# Reading a logarithm as an area

An electron in hydrogen's 1s state can emit and reabsorb a photon, which shifts its energy. The size of this shift depends on the Bethe logarithm, $\ln k_0$: an average of $\ln 2\omega$ over all excitations, where $\omega$ is the excitation energy in hartree. The curves, calculated without relativity and with a fixed nucleus, spread each logarithm over photon energy $k$. The area under a curve is the logarithm.

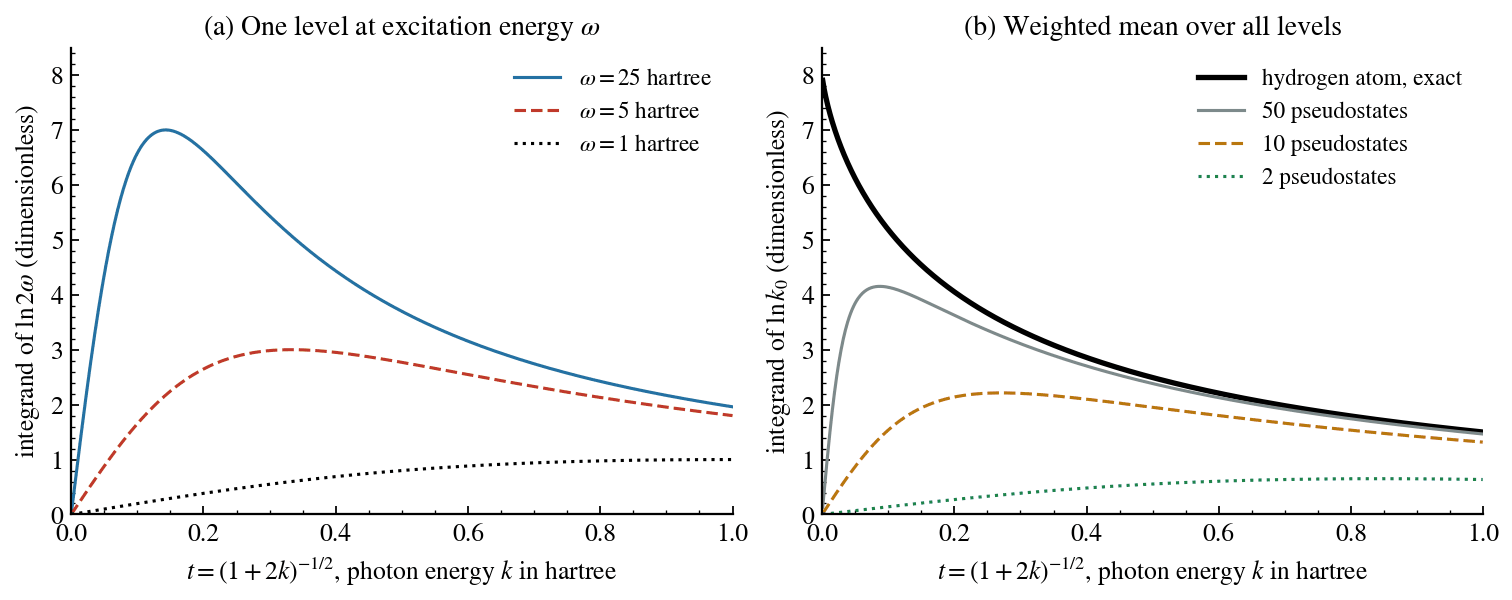

**1. Find the direction.** At the right edge, $t=1$ and $k=0$. Moving left raises $k$, and $t=0$ is infinite photon energy.

**2. Read one level.** In panel (a), each peak encodes its level: height squared plus one equals $2\omega$. The red curve gives $3^2+1=10$, so $\omega=5$ hartree. Try the blue one. Now multiply each peak's height by its position $t$: you get the same product all three times.

**3. Recognise a mixture.** Pseudostates are the discrete levels that a finite set of basis functions puts in place of the atom's true spectrum. In panel (b), the grey peak's height times position is only about $4.2\times0.09\approx0.4$. No single level could draw that curve; it averages many.

**4. Look at the left edge.** Every single-level curve starts at zero, so any finite average does too. Where does the black curve start? The atom's continuum has no highest level. Towards high energy, each doubling of $\omega$ carries less weight, falling as $\omega^{-1/2}$, but the peaks grow as $\omega^{1/2}$. The two cancel, which keeps the black curve up all the way to the edge.

**5. Measure what is missing.** The area between black and grey is $2.98-2.52=0.46$. Right of $t=0.2$, the gap averages a little over 0.1 across a width of 0.8, so it contributes about 0.1. The remaining 0.36 or so lies to the left, where $k$ exceeds $(1/0.2^2-1)/2=12$ hartree. Most of the error of 50 pseudostates comes from that narrow strip.